## Thermal rippling and the Ginzburg length of a crystalline membrane

A flat crystalline sheet has height $h(\mathbf r)$ and in-plane displacement $\mathbf u(\mathbf r)$. For small slopes its strain is

$$\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i+\partial_i h\,\partial_j h).$$

The sheet is elastically isotropic in its plane, with Lamé coefficients $\lambda,\mu>0$ (energy per area) and bending rigidity $\kappa$. An isotropic tension $\sigma\ge 0$ (force per length) acts on its frame, and temperature $T$ enters through classical statistics. With $\bar e_{ij}$ the mean of $\tfrac12(\partial_iu_j+\partial_ju_i)$ over the reference area $A$, the energy is

$$F=\int d^2r\left[\tfrac{\kappa}{2}(\nabla^2h)^2+\mu\,\varepsilon_{ij}\varepsilon_{ij}+\tfrac{\lambda}{2}\varepsilon_{kk}^2\right]-\sigma A\,\bar e_{kk}.$$

Conventions: fluctuations are periodic, $h(\mathbf r)=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ with $h_{\mathbf 0}=0$. For large $A$, $\sum_{\mathbf q}\to A\int d^2q/(2\pi)^2$. The cross product $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$ is a scalar, and $k$ in $kT$ is Boltzmann's constant, while $\mathbf k$ is a wave vector.

### Problem 1: Eliminating the in-plane displacements

Integrate out the mean strain and the in-plane phonons, and show that Gaussian curvatures become coupled through $Y=4\mu(\mu+\lambda)/(2\mu+\lambda)$.

**Solution.** The mean strain is $\bar\varepsilon_{ij}=\bar e_{ij}+\frac{1}{2A}\int d^2r\,\partial_ih\,\partial_jh$. Hence

$$-\sigma A\bar e_{kk}=-\sigma A\bar\varepsilon_{kk}+\tfrac{\sigma}{2}\int d^2r\,|\nabla h|^2 .$$

Integration over the free variables $\bar\varepsilon_{ij}$ gives a constant independent of $h$, and the tension term in $|\nabla h|^2$ remains.

For $\mathbf k\ne 0$, let $L$ and $T$ label the directions along and across $\mathbf k$, and let $f_{ij}=\frac12\partial_ih\,\partial_jh$. Then $\varepsilon_{LL}=iku_L+f_{LL}$, $\varepsilon_{LT}=\frac{i}{2}ku_T+f_{LT}$ and $\varepsilon_{TT}=f_{TT}$. Completing the square in the energy per area gives

$$\left(\mu+\tfrac{\lambda}{2}\right)\left|\varepsilon_{LL}+\tfrac{\lambda}{2\mu+\lambda}\varepsilon_{TT}\right|^2+2\mu|\varepsilon_{LT}|^2+\tfrac{Y}{2}|f_{TT}|^2 .$$

The integrals over $u_L$ and $u_T$ are shifted Gaussians, so they also give constants. The last term survives. Put $g_{\mathbf k}=2f_{TT,\mathbf k}$. Since $\mathbf k$ has no transverse component,

$$g_{\mathbf k}=\sum_{\mathbf p}(\mathbf p\times\hat{\mathbf k})^2h_{\mathbf p}h_{\mathbf k-\mathbf p}.$$

To lowest order in the slopes the Gaussian curvature is $K=\det\partial_i\partial_jh$, whose Fourier component is $K_{\mathbf k}=\frac12k^2g_{\mathbf k}$. The effective energy is therefore

$$F_{\rm eff}=\frac A2\sum_{\mathbf q}D(q)|h_{\mathbf q}|^2+F_4,\qquad D(q)=\kappa q^4+\sigma q^2,$$

$$F_4=\frac{YA}{8}\sum_{\mathbf k\ne0}|g_{\mathbf k}|^2=\frac{YA}{2}\sum_{\mathbf k\neq0}\frac{|K_{\mathbf k}|^2}{k^4}.$$

### Problem 2: The harmonic spectrum

Find $\langle|h_{\mathbf q}|^2\rangle$ when $F_4$ is dropped.

**Solution.** Because $h$ is real, $h_{-\mathbf q}=h_{\mathbf q}^*$, and the pair $\pm\mathbf q$ has energy $AD(q)|h_{\mathbf q}|^2$. The real and imaginary parts are two quadratic degrees of freedom, each with mean energy $kT/2$. Thus

$$\langle|h_{\mathbf q}|^2\rangle_0=\frac{kT}{A(\kappa q^4+\sigma q^2)} .$$

### Problem 3: First-order correction

Show that to first order in $Y$ the spectrum obeys $kT/(A\langle|h_{\mathbf q}|^2\rangle)=D(q)+\Sigma(q)$, and find $\Sigma$.

**Solution.** Expanding the Boltzmann factor to first order and applying Wick's theorem to the Gaussian averages gives

$$\delta\langle|h_{\mathbf q}|^2\rangle=-\frac{\langle|h_{\mathbf q}|^2\rangle_0^2}{kT}\left\langle\frac{\partial^2F_4}{\partial h_{\mathbf q}\partial h_{-\mathbf q}}\right\rangle_0 .$$

Inverting the spectrum to the same order yields $\Sigma=A^{-1}\langle\partial^2F_4/\partial h_{\mathbf q}\partial h_{-\mathbf q}\rangle_0$.

In $|g_{\mathbf k}|^2=g_{\mathbf k}g_{-\mathbf k}$ the two derivatives must act on different factors, since both on one factor would require $\mathbf k=0$. Each gives a factor 2, as in $\partial g_{\mathbf k}/\partial h_{\mathbf q}=2(\mathbf q\times\hat{\mathbf k})^2h_{\mathbf k-\mathbf q}$. The two assignments of derivatives contribute equally after summation over $\mathbf k$. The total factor 8 cancels the 8 in $F_4$. With $\mathbf p=\mathbf q-\mathbf k$ and $|\mathbf q\times\mathbf k|=|\mathbf q\times\mathbf p|$,

$$\Sigma(q)=kT\,Y\int\frac{d^2p}{(2\pi)^2}\,\frac{|\mathbf q\times\mathbf p|^4}{|\mathbf q-\mathbf p|^4\,D(p)} .$$

### Problem 4: The renormalized rigidity

Evaluate $\Sigma$ for $\sigma=0$ and express it as a rigidity $\kappa_R(q)=\kappa+\Sigma(q)/q^4$.

**Solution.** Let $\varphi$ be the angle between $\mathbf p$ and $\mathbf q$, and $r=p/q$. For $r<1$ the generating function of the Gegenbauer polynomials reads

$$\frac{1}{(1+r^2-2r\cos\varphi)^2}=\sum_{n\ge0}r^nC_n^{(2)}(\cos\varphi).$$

These polynomials are orthogonal under the angular weight $\sin^4\varphi\,d\varphi$, so the term $n=0$ alone survives:

$$\int_0^{2\pi}\frac{\sin^4\varphi\,d\varphi}{(1+r^2-2r\cos\varphi)^2}=\frac{3\pi}{4}\quad(r<1).$$

For $r>1$, extracting $r^{-4}$ reduces the integral to the same form and gives $3\pi/(4r^4)$. Hence, for any $\sigma\geq0$,

$$\Sigma(q)=\frac{3kTY}{16\pi}\left[\int_0^q\frac{p^5\,dp}{D(p)}+q^4\int_q^\infty\frac{p\,dp}{D(p)}\right].$$

With $D=\kappa p^4$ each of the two terms in the bracket equals $q^2/(2\kappa)$, and

$$\kappa_R(q)=\kappa+\frac{3kTY}{16\pi\kappa q^2}.$$

### Problem 5: The Ginzburg length

At $\sigma=0$, find where the correction equals the bare rigidity. Find also the harmonic rms height of the ripples with larger wavenumbers.

**Solution.** Setting $\kappa_R-\kappa=\kappa$ defines

$$q^*=\sqrt{\frac{3kTY}{16\pi\kappa^2}},\qquad \ell^*=\frac{2\pi}{q^*},\qquad \frac{\kappa_R}{\kappa}=1+\left(\frac{q^*}{q}\right)^2 .$$

The Ginzburg length is taken here as the full wavelength $\ell^*$. For $q<q^*$ the first correction exceeds the term it corrects, so the harmonic spectrum is no longer a controlled starting point.

The modes with $q>q^*$ have harmonic height variance

$$\langle h^2\rangle_{q>q^*}=\int_{q^*}^{\infty}\frac{q\,dq}{2\pi}\frac{kT}{\kappa q^4}=\frac{kT}{4\pi\kappa q^{*2}}=\frac{4\kappa}{3Y}.$$

Temperature has cancelled: heating shortens $\ell^*$ at fixed $\kappa$ and $Y$, but leaves this rms height unchanged.

### Problem 6: Cutoff by tension

Show that a tension $\sigma\ge\sigma^*=\kappa q^{*2}$ keeps $\Sigma(q)/D(q)$ below one half at every $q$.

**Solution.** Put $x=\kappa q^2/\sigma$. The radial integrals of Problem 4 are elementary and give

$$\frac{\Sigma(q)}{D(q)}=\frac{\kappa q^{*2}}{2\sigma}\,\frac{x-\ln(1+x)+x^2\ln(1+1/x)}{x(1+x)} .$$

For $x>0$, $\ln(1+x)>x-x^2/2$ and $\ln(1+1/x)<1/x$. The numerator is therefore less than $x^2/2+x$, and the fraction in $x$ is less than 1. Thus $\Sigma/D<\sigma^*/(2\sigma)$, which is at most one half when $\sigma\ge\sigma^*$. The first-order correction then stays smaller than the harmonic term even for $q<q^*$.

Under tension the relative correction passes through a maximum and falls again towards small $q$, whereas at $\sigma=0$ it keeps growing as $(q^*/q)^2$. The curves show $\Sigma/D$ against $q/q^*$ at the fixed tensions $\sigma=0$, $\sigma^*/10$ and $\sigma^*$. At $\sigma^*/10$ the maximum still lies above one half, while at $\sigma^*$ the whole curve lies below it.

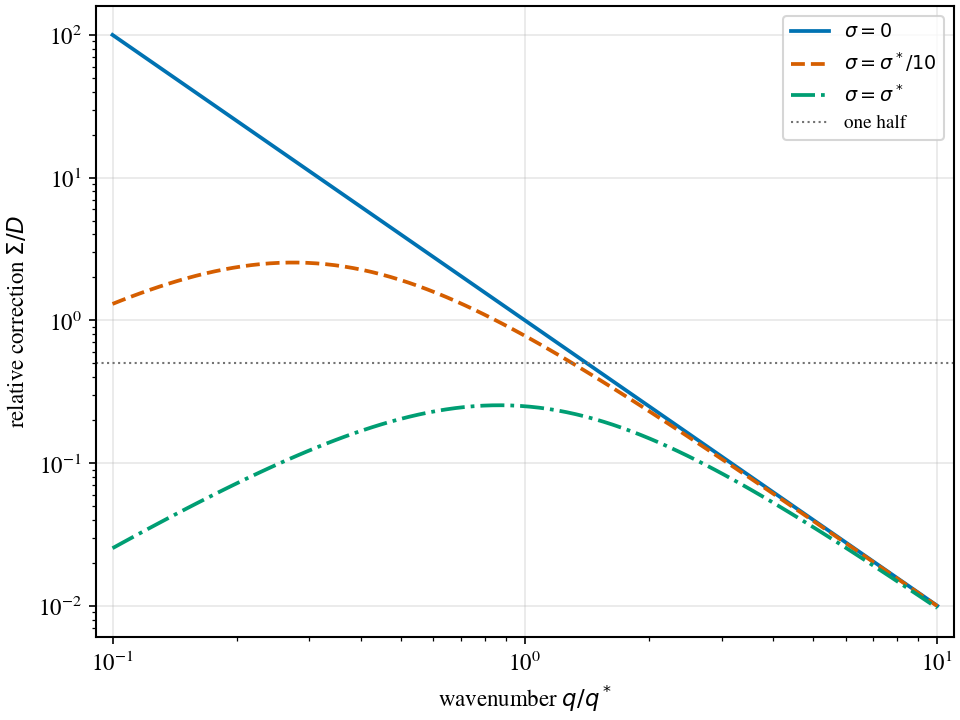

### Problem 7: Monolayer h-BN at 1000 K

Apply the results to a model of monolayer h-BN with assumed $\kappa=1$ eV, assumed $Y=300$ N/m and assumed lattice constant $a=0.25$ nm. The long-range electrostatic energy of the strained polar sheet is left out. Check the continuum and classical premises at $\sigma=0$.

**Solution.** The threefold axis of the lattice makes its in-plane linear elasticity isotropic, as the derivation requires. The model values are:

| Quantity | Value |
|---|---|
| $q^*$ | 3.10 nm$^{-1}$ |
| $\ell^*=2\pi/q^*$ | 2.02 nm |
| rms height from $q>q^*$ | 0.0267 nm |
| $\sigma^*=\kappa q^{*2}$ | 1.54 N/m |

At a wavelength of 1 nm the first-order correction is 0.244 times $\kappa$. At 10 nm the formula would give 24.4 times $\kappa$, so first order cannot be trusted there.

For the continuum premise, take the largest circle inside the hexagonal Brillouin zone, of radius $\Lambda=2\pi/(\sqrt3a)$. By the radial integral of Problem 4, modes with $p>\Lambda$ supply a fraction $q^{*2}/(2\Lambda^2)$ of the correction at $q^*$, here 2.3 percent.

For the classical premise, a sheet of areal mass density $\rho$ has harmonic flexural frequency $\omega=\sqrt{\kappa/\rho}\,q^2$. The masses 10.81 amu for B and 14.007 amu for N, with cell area $\sqrt3a^2/2$, fix $\rho$. The quantum variance of a harmonic mode is the classical one times $(y/2)\coth(y/2)$, where $y=\hbar\omega/kT$. This factor increases with $q$ and reaches 1.045 at $q=\Lambda$.

In this model, tension-free h-BN at 1000 K thus leaves the harmonic regime for wavelengths above 2.02 nm. A tension of at least 1.54 N/m keeps the first-order correction below half of the harmonic term at every wavelength.